# Critical Cu₆Sn₅ thickness for Cu₃Sn growth, and a Sn-poor microbump

**Model and conventions.** I treat a planar stack Cu | Cu₃Sn | Cu₆Sn₅ | Sn at constant temperature. Index 1 means Cu₃Sn and index 2 means Cu₆Sn₅, with thicknesses $x_1$ and $x_2$. My premises are:

- Cu is the mobile species. Sn atoms in the compounds stay put, and Cu fluxes $J_i$ are counted relative to them, positive from Cu towards Sn.
- Each compound has a narrow composition range, so the atom balances use 3 Cu per Sn in Cu₃Sn and 6/5 Cu per Sn in Cu₆Sn₅.
- Diffusion is quasi-steady: the flux is uniform across a layer, and changes in the Cu stored within the composition range are left out.
- Cu₃Sn has no nucleation barrier. A trial layer of vanishing thickness is available at the Cu side of Cu₆Sn₅ at all times.
- $N_2$ and $K_2$, defined below, are the same whether Cu₆Sn₅ touches Cu or the trial layer.

I multiply number fluxes and number concentrations by one fixed reference atomic volume $\Omega_0$. The scaled flux $j_i=\Omega_0J_i$ is then a velocity, and a scaled concentration $c$ is a pure number.

## Problem 1. Flux through one layer with slow interfaces

A layer of thickness $x$ and diffusivity $D$ has equilibrium scaled Cu concentrations $c_l$ at its Cu-side face and $c_r<c_l$ at its Sn-side face. The actual face values are $u_l$ and $u_r$. The interface reactions are linear, with rate constants $k_l$ and $k_r$. Find the flux.

**Solution.** The same flux passes the first interface, the interior and the second interface:

$$j=k_l(c_l-u_l)=\frac{D}{x}(u_l-u_r)=k_r(u_r-c_r).$$

I solve each equality for its concentration drop:

$$c_l-u_l=\frac{j}{k_l},\qquad u_l-u_r=\frac{jx}{D},\qquad u_r-c_r=\frac{j}{k_r}.$$

The sum of the three drops is $N=c_l-c_r$. With $1/K=1/k_l+1/k_r$ this gives

$$j=\frac{N}{1/K+x/D}.$$

So $N_i$ is the scaled equilibrium concentration drop across phase $i$, and $K_i$ is its effective interface rate constant. For $x\to0$ the flux tends to the finite value $NK$.

## Problem 2. Which flux difference makes Cu₃Sn grow?

Let $n_1$ and $n_2$ be the numbers of Sn atoms per area bound in the two compounds. Find $dn_1/dt$ and $dx_1/dt$ from $J_1$ and $J_2$ while Sn is still present.

**Solution.** All Cu that enters the compounds comes through layer 1:

$$3\,\frac{dn_1}{dt}+\frac65\,\frac{dn_2}{dt}=J_1.$$

New Sn is bound at the Cu₆Sn₅/Sn interface, where each Sn atom takes up 6/5 Cu atoms:

$$\frac{dn_1}{dt}+\frac{dn_2}{dt}=\frac56J_2.$$

I multiply the second equation by 6/5 and subtract it from the first. The result is

$$\frac{dn_1}{dt}=\frac59\,(J_1-J_2).$$

This is the balance of the reaction Cu₆Sn₅ + 9 Cu → 5 Cu₃Sn, which takes 9/5 Cu per Sn atom. With $v_1$ the volume of Cu₃Sn per Sn atom, $x_1=v_1n_1$ and

$$\frac{dx_1}{dt}=g_1(j_1-j_2),\qquad g_1=\frac{5v_1}{9\Omega_0}.$$

The factor $g_1$ is positive, so Cu₃Sn thickens when $j_1>j_2$ and thins when $j_1<j_2$.

## Problem 3. The critical thickness

Find the Cu₆Sn₅ thickness above which a Cu₃Sn layer of thickness $x_1$ grows. Then let $x_1\to0$.

**Solution.** I put the fluxes of Problem 1 into $j_1>j_2$:

$$\frac{N_1}{1/K_1+x_1/D_1}>\frac{N_2}{1/K_2+x_2/D_2}.$$

Both denominators are positive, so I can cross-multiply and isolate $x_2$:

$$x_2>D_2\left[\frac{N_2}{N_1}\left(\frac1{K_1}+\frac{x_1}{D_1}\right)-\frac1{K_2}\right].$$

For vanishing Cu₃Sn thickness this becomes

$$\boxed{x_2>x_2^{c}=D_2\left[\frac{N_2}{N_1K_1}-\frac1{K_2}\right]}$$

The ratio has $N_2$ on top because a larger drop across Cu₆Sn₅ raises the flux that drains Cu away from the trial layer. A larger $N_1$ or $K_1$ raises the supply and lowers the threshold.

If the bracket is negative or zero, then $N_1K_1\ge N_2K_2$. Every $x_2>0$ then satisfies the condition, and Cu₃Sn grows from the start.

The term in $x_1$ raises the threshold. A Cu₃Sn layer of finite thickness that is present while $x_2<x_2^c$ therefore shrinks.

## Problem 4. Numbers for a model joint

Take assumed values $N_1=$ 0.01, $N_2=$ 0.02, $K_1=$ 0.5 nm/s, $K_2=$ 1 nm/s, $D_1=$ 500 nm²/s and $D_2=$ 1000 nm²/s. Find $x_2^c$, the value of $K_1$ at which it vanishes, and the threshold for a Cu₃Sn layer that is already 100 nm thick.

**Solution.** The two parts of the critical thickness are

$$\frac{D_2N_2}{N_1K_1}=4000\ \text{nm},\qquad \frac{D_2}{K_2}=1000\ \text{nm}.$$

Their difference is $x_2^c=$ 3000 nm.

Setting the bracket to zero gives $K_1=N_2K_2/N_1=$ 2 nm/s. With the other parameters held fixed, an interface at least this fast removes the critical thickness.

For the layer of 100 nm, the inequality with finite $x_1$ requires $x_2>$ 3400 nm. These results, like all numbers below, belong to the model joint.

## Problem 5. How far and how fast does Cu₆Sn₅ grow alone?

A Sn film of thickness $h$ reacts with Cu while $x_2<x_2^c$, starting from $x_2=0$. Let $v_{\rm Sn}$ and $v_2$ be the volumes per Sn atom in Sn and in Cu₆Sn₅. Find the growth law, the largest possible $x_2$, and the Sn thickness needed to reach $x_2^c$.

**Solution.** Cu₃Sn is absent, so $dn_2/dt=5J_2/6$. With $x_2=v_2n_2$,

$$\frac{dx_2}{dt}=\frac{g_2N_2}{1/K_2+x_2/D_2},\qquad g_2=\frac{5v_2}{6\Omega_0}.$$

I separate the variables and integrate from zero thickness:

$$t=\frac{1}{g_2N_2}\left(\frac{x_2}{K_2}+\frac{x_2^2}{2D_2}\right).$$

The positive root of this quadratic is

$$x_2(t)=-\frac{D_2}{K_2}+\sqrt{\left(\frac{D_2}{K_2}\right)^2+2D_2g_2N_2t}.$$

The film holds $h/v_{\rm Sn}$ Sn atoms per area. When all of them sit in Cu₆Sn₅, the layer has its largest thickness

$$x_2^{\max}=h\,\frac{v_2}{v_{\rm Sn}}.$$

Setting $x_2^{\max}=x_2^c$ gives the Sn thickness that just reaches the critical layer:

$$h_c=x_2^c\,\frac{v_{\rm Sn}}{v_2}.$$

For $h<h_c$ the Sn runs out first.

## Problem 6. The microbump with too little Sn

A model microbump has a Cu pad on one side of the Sn and an inert wall on the other. The wall neither supplies nor accepts Cu or Sn. The pad holds more than three Cu atoms per Sn atom. The Sn thickness is $h=$ 1500 nm, and the transport parameters are those of Problem 4.

The assumed volumes per Sn atom are $v_{\rm Sn}=$ 0.027 nm³, $v_2=$ 0.039 nm³ and $v_1=$ 0.058 nm³. I choose $\Omega_0=$ 0.01 nm³ as the reference volume. Does Cu₃Sn form, when does it start, and what is the final state?

**Solution.**

*Until the Sn is gone.* Reaching the critical layer would take $h_c=$ 2080 nm of Sn, more than the bump has. Cu₆Sn₅ stops at $x_2^{\max}=$ 2170 nm, below $x_2^c=$ 3000 nm. By the growth law of Problem 5 this takes 6.94 × 10⁴ s.

Just before the end, the trial layer could pass $j_1=N_1K_1=$ 0.00500 nm/s, while Cu₆Sn₅ drains $j_2=$ 0.00632 nm/s. Since $j_1<j_2$, Cu₃Sn has not started.

How thick would Cu₆Sn₅ have to be for Cu₃Sn to start while Sn is still present? The plot compares the drain $j_2$ through Cu₆Sn₅ with the supply $j_1=N_1K_1$ through the trial layer, at fixed $N_1=$ 0.01, $N_2=$ 0.02, $K_1=$ 0.5 nm/s, $K_2=$ 1 nm/s and $D_2=$ 1000 nm²/s. The drain falls to the supply only at $x_2^c=$ 3000 nm, and at the bump's largest thickness, $x_2^{\max}=$ 2170 nm, it is still above it.

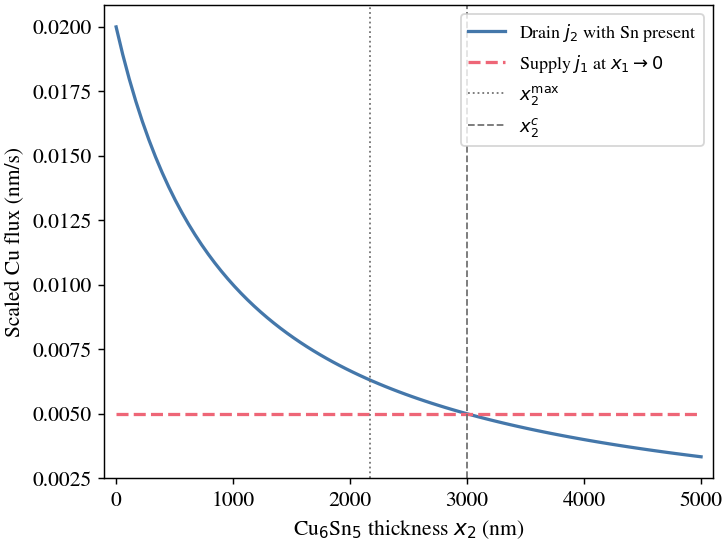

*At exhaustion.* The boxed condition was derived with Sn taking up the flux $j_2$. Now no Sn is left to react and the wall accepts no Cu, so the quasi-steady flux in Cu₆Sn₅ is $j_2=0$. The growth condition $j_1>j_2$ turns into

$$N_1K_1>0,$$

which holds at any Cu₆Sn₅ thickness. The critical thickness has dropped out, and Cu₃Sn starts when the Sn is used up.

| Moment | $j_1$ at $x_1\to0$ (nm/s) | $j_2$ (nm/s) | $g_1(j_1-j_2)$ (nm/s) |
|---|---:|---:|---:|
| Just before exhaustion | 0.00500 | 0.00632 | −0.00424 |
| Just after exhaustion | 0.00500 | 0 | 0.0161 |

The negative entry is the rate at which a thin Cu₃Sn layer would be consumed. The positive entry is the starting rate of its growth.

*After exhaustion.* The balance at the Cu₃Sn/Cu₆Sn₅ interface still requires 9/5 Cu per converted Sn atom. With $j_2=0$,

$$\frac{dx_1}{dt}=\frac{g_1N_1}{1/K_1+x_1/D_1}.$$

The number of Sn atoms is now fixed, so the remaining Cu₆Sn₅ has thickness

$$x_2=v_2\left(\frac{h}{v_{\rm Sn}}-\frac{x_1}{v_1}\right).$$

It shrinks as Cu₃Sn grows. Conversion ends at $x_2=0$, where

$$x_1^{\rm end}=h\,\frac{v_1}{v_{\rm Sn}}=3220\ \text{nm}.$$

Integration as in Problem 5 gives the conversion time after exhaustion:

$$t_1=\frac{1}{g_1N_1}\left(\frac{x_1^{\rm end}}{K_1}+\frac{(x_1^{\rm end})^2}{2D_1}\right).$$

Its value is 5.22 × 10⁵ s.

*Check by counting Cu.* Let $\tau$ be the time since exhaustion. Inserting the solution $x_1(\tau)$ into the flux gives

$$j_1(\tau)=\frac{N_1K_1}{\sqrt{1+2g_1N_1K_1^2\tau/D_1}}.$$

Its integral from 0 to $t_1$, divided by $\Omega_0$ and by the Sn count $h/v_{\rm Sn}$, is 1.80. This is the 9/5 Cu per Sn atom that turns Cu₆Sn₅ into Cu₃Sn.

**Result for the bump.** Too little Sn to reach $x_2^c$ delays Cu₃Sn until the Sn is exhausted, but does not prevent it. With excess Cu and an inert far wall, the model bump ends as Cu₃Sn next to the remaining Cu.